Dear colleague,

The gated-diode peak from midgap interface traps has a full width at half maximum of 2 arccosh(2) kT/q in surface potential when the capture coefficients are equal and the forward bias is large compared with 2kT/q. A gate sweep stretches this width by the gate-to-surface factor. The derivation below also gives the width at finite bias and the extra width caused by the charge of the traps themselves.

1. PREMISES AND CONVENTIONS

The charge q is positive, k is Boltzmann's constant and T is the uniform temperature. The surface potential ψ and the gate voltage VG are measured relative to the neutral body. A positive change of ψ lowers the electron energy bands at the surface.

(a) Electrons and holes at the surface obey Boltzmann statistics, with densities n and p and intrinsic density nᵢ.

(b) The junction is held at a constant forward bias V. The quasi-Fermi levels Fn and Fp are flat between the surface and the regions that fix them, so that Fn − Fp = qV at every point of the gated interface. Both levels stay fixed during the gate sweep.

(c) There are N traps per unit area, spread uniformly over the gated area A. Each trap holds zero or one electron and exchanges carriers with both bands. Its effective level, which includes any degeneracy factor, lies at the intrinsic level Eᵢ. This is what "midgap" means here.

(d) The capture coefficients for electrons and holes are equal, cn = cp = c. Emission coefficients keep their equilibrium values under bias.

(e) Each point of the sweep is a steady state. The current I is the interface recombination component alone, I = qAU, where U is the net recombination rate per unit area.

Two dimensionless quantities shorten the algebra:

v = qV/kT,   a = exp(−v/2).

For forward bias, 0 < a < 1.

2. THE RECOMBINATION RATE OF ONE TRAP LEVEL

Let f be the fraction of traps that hold an electron. Electrons are captured at the rate cNn(1 − f) per unit area. Their emission rate is proportional to Nf, and detailed balance fixes its coefficient. In equilibrium, with Fermi level EF,

n₀ = nᵢ exp[(EF − Eᵢ)/kT],
(1 − f₀)/f₀ = exp[(Eᵢ − EF)/kT].

The second line uses the fact that the trap level is Eᵢ. Capture and emission balance if the emission coefficient is c n₀(1 − f₀)/f₀ = c nᵢ. The same argument for holes also gives c nᵢ. The net capture rates are therefore

electrons:  Un = cN[n(1 − f) − nᵢ f]
holes:      Up = cN[p f − nᵢ(1 − f)].

In steady state the trap charge is constant, so Un = Up = U. Collecting the terms in f gives

f (n + p + 2nᵢ) = n + nᵢ,

and hence

f = (n + nᵢ)/(n + p + 2nᵢ),   1 − f = (p + nᵢ)/(n + p + 2nᵢ).     (1)

Inserting (1) in Un gives the numerator n(p + nᵢ) − nᵢ(n + nᵢ) = np − nᵢ². The rate is

U = cN (np − nᵢ²)/(n + p + 2nᵢ).     (2)

3. HOW THE SURFACE POTENTIAL ENTERS

Boltzmann statistics with separate quasi-Fermi levels give

n = nᵢ exp[(Fn − Eᵢ)/kT],   p = nᵢ exp[(Eᵢ − Fp)/kT].

Their product is np = nᵢ² exp(v), which does not depend on the gate voltage. The two densities are equal when Eᵢ at the surface lies halfway between Fn and Fp. Let δψ be the surface potential measured from that point, and let

u = q δψ/kT.

A rise of δψ lowers Eᵢ by q δψ while Fn and Fp stay fixed. Therefore

n = nᵢ exp(v/2 + u),   p = nᵢ exp(v/2 − u).     (3)

The sum is n + p = 2nᵢ exp(v/2) cosh u. With this, (2) becomes

U = (cN nᵢ/2) [exp(v) − 1] / [exp(v/2) cosh u + 1].     (4)

The numerator is independent of u, and the denominator is smallest at u = 0. The peak therefore lies at δψ = 0, where the surface electron and hole densities are equal. Thus δψ is the offset from the peak. Since exp(v) − 1 = [exp(v/2) − 1][exp(v/2) + 1], the peak current is

Ipeak = (qA c N nᵢ/2) [exp(v/2) − 1].     (5)

At fixed T, V, A and c, the peak height is proportional to the trap density. If stress changes N alone, the ratio of two peak heights is the ratio of the two trap densities.

4. THE LINE SHAPE AND ITS LARGE-BIAS LIMIT

Dividing (4) by its value at u = 0, and then dividing numerator and denominator by exp(v/2), gives

I/Ipeak = (1 + a)/(cosh u + a).     (6)

This holds at any forward bias under the premises above. As v grows, a tends to zero and

I/Ipeak → 1/cosh u = sech(q δψ/kT).     (7)

The error of this replacement can be bounded for the whole curve. Subtracting (7) from (6) gives

(1 + a)/(cosh u + a) − 1/cosh u = a (cosh u − 1)/[cosh u (cosh u + a)].

The right side is never negative. Write C = cosh u, so C ≥ 1. The factor multiplying a is no larger than (C − 1)/C². Because (C − 2)² ≥ 0, that quantity is at most 1/4. The difference between the finite-bias curve and the sech curve is thus at most a/4 of the peak height, at every surface potential. This gives "large bias" a definite meaning: exp(−qV/2kT) must be small compared with 1.

5. THE WIDTH IN SURFACE POTENTIAL

Let the half-maximum points be u = ±h with h > 0. Setting (6) equal to 1/2 gives cosh h + a = 2 + 2a, so

cosh h = 2 + a.     (8)

The hyperbolic cosine is even and increases for positive argument, so there is one half-maximum point on each side. The full width is

Δψ = 2h kT/q = (2kT/q) arccosh[2 + exp(−qV/2kT)].     (9)

In the large-bias limit this becomes

Δψ = 2 arccosh(2) kT/q = 2 ln(2 + √3) kT/q.     (10)

The logarithmic form follows from cosh h = 2. With y = exp(h), that equation reads y² − 4y + 1 = 0, whose root above 1 is y = 2 + √3. Numerically, the factor multiplying kT/q is 2.63.

The derivative of arccosh x is 1/√(x² − 1), which decreases as x grows. The function is therefore concave, and its tangent at x = 2 lies above it. It follows that (9) exceeds (10) by less than

(2/√3) exp(−qV/2kT) kT/q.     (11)

At the opposite end, as V tends to zero from above, a tends to 1 and the width tends to 2 arccosh(3) kT/q, or 3.53 kT/q. The peak height (5) vanishes in the same limit. Lowering the forward bias thus makes the peak both lower and wider.

The width falls steadily as the forward bias rises and levels off at the large-bias limit. The curve shows (9) and the horizontal line shows (10), both for midgap traps with equal capture coefficients at T = 300 K.

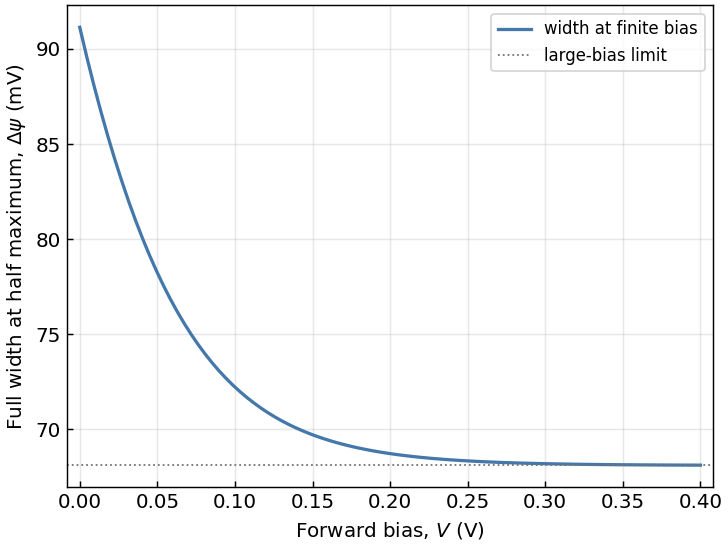

6. WHAT UNEQUAL CAPTURE AND AN OFF-MIDGAP LEVEL CHANGE

Relax premises (c) and (d) for this section. Let the trap level be Et and define

η = (Et − Eᵢ)/kT,   λ = (1/2) ln(cn/cp).

Detailed balance now replaces nᵢ in the electron emission term by n₁ = nᵢ exp(η), and in the hole emission term by p₁ = nᵢ exp(−η). The steps of section 2 then give

U = N cn cp (np − nᵢ²)/[cn(n + n₁) + cp(p + p₁)].

Write cn = c̄ exp(λ) and cp = c̄ exp(−λ), where c̄ = √(cn cp). With (3), the denominator becomes

2 c̄ nᵢ [exp(v/2) cosh(u + λ) + cosh(η + λ)].

The numerator is again independent of u. The peak has moved to u = −λ, which is a shift of the surface potential by

−(kT/2q) ln(cn/cp).

The half-maximum condition, with h measured from the shifted peak, is

cosh h = 2 + exp(−v/2) cosh(η + λ).     (12)

Unequal capture coefficients therefore move the peak, but they leave the width (10) unchanged in the limit where the last term of (12) vanishes. A level away from midgap does not move the peak in surface potential, since u = −λ does not contain η, and it too leaves the width (10) unchanged in that limit. At a given bias, that last term is smallest when η + λ = 0. The equal-capture midgap trap satisfies this condition.

7. FROM SURFACE POTENTIAL TO GATE VOLTAGE

Return to midgap traps with equal capture coefficients. Let Cox be the oxide capacitance per unit area and Qs(ψ) the semiconductor charge per unit area. The trap charge is a constant minus qNf, because each captured electron adds −q, whether the empty trap is neutral or positive. Overall charge neutrality then gives

VG = constant + ψ − Qs(ψ)/Cox + qNf/Cox.     (13)

The constant contains the work-function difference and the fixed oxide charge. A uniform change of fixed oxide charge therefore moves the peak along the gate axis without changing its width.

Define the gate-to-surface factor without the trap term:

m = 1 + Cs/Cox,   Cs = −dQs/dψ at the peak, at fixed V.     (14)

A factor of 2 means Cs = Cox. Take m as constant across the peak. If VG* is the gate voltage at the peak, where f = 1/2, then

VG = VG* + m δψ + (qN/Cox)(f − 1/2).     (15)

From (1) and (3), the occupation is

f = [exp(u) + a]/[2 cosh u + 2a].

Its derivative with respect to u has the sign of 1 + a cosh u, which is positive. So VG rises steadily with ψ, and each half-maximum point in surface potential corresponds to one point on the gate axis.

Between the two half-maximum points the occupation changes by

f(h) − f(−h) = sinh h/(cosh h + a).     (16)

At large bias this tends to tanh h. With cosh h = 2 we have sinh h = √3, so the change is √3/2. The full width on the gate axis is then

ΔVG = 2m arccosh(2) kT/q + (√3/2) qN/Cox.     (17)

The first term is the thermal width multiplied by m. The second is the voltage needed to balance the electrons captured between the two half-maximum points. It is proportional to N and, at fixed oxide permittivity, to the oxide thickness. When qN/Cox is small compared with m kT/q, the width reduces to

ΔVG = 2m arccosh(2) kT/q.     (18)

A slow variation of m does less harm than one might fear. Suppose the semiconductor part of (15) is m δψ + κ δψ², with κ small enough that VG still rises throughout the peak. The half-maximum points lie at equal and opposite δψ, so the quadratic terms are equal and cancel in the difference. The curve becomes asymmetric on the gate axis, but its full width is still given by (17).

Equation (17) also offers a second measure of stress damage. If stress adds δN traps of the same kind and leaves m, T and Cox unchanged, the width grows by (√3/2) q δN/Cox. This growth does not contain the capture coefficient, whereas the peak height (5) does.

8. NUMERICAL ILLUSTRATION: A THICK-OXIDE POWER TRANSISTOR

Take a model power transistor at T = 300 K with a forward junction bias of 0.4 V and a gate-to-surface factor m = 2. For the trap-charge term, assume an oxide thickness of 50 nm, a relative oxide permittivity of 4 and a trap density of 10⁹ cm⁻². The results belong to this model device.

The thermal voltage is

kT/q = 25.9 mV.

The bias parameter is a = exp(−qV/2kT) = 4.37 × 10⁻⁴. By section 4, the sech curve therefore departs from the finite-bias curve by at most 0.011 percent of the peak height. By (11), the finite bias widens the peak by less than 0.013 mV.

The width in surface potential, from (10), is

Δψ = 2.63 × 25.9 mV = 68.1 mV.

Multiplication by m gives the width on the gate axis without trap charge, from (18):

ΔVG = 2 × 68.1 mV = 136 mV.

The oxide capacitance is the permittivity divided by the thickness, and the trap term of (17) is

(√3/2) qN/Cox = 1.96 mV,

which is 1.4 percent of the thermal part. The complete width from (17) is 138 mV. Since (15) is odd about the peak for constant m, the half-maximum readings lie 69.1 mV below and above the gate voltage of the peak.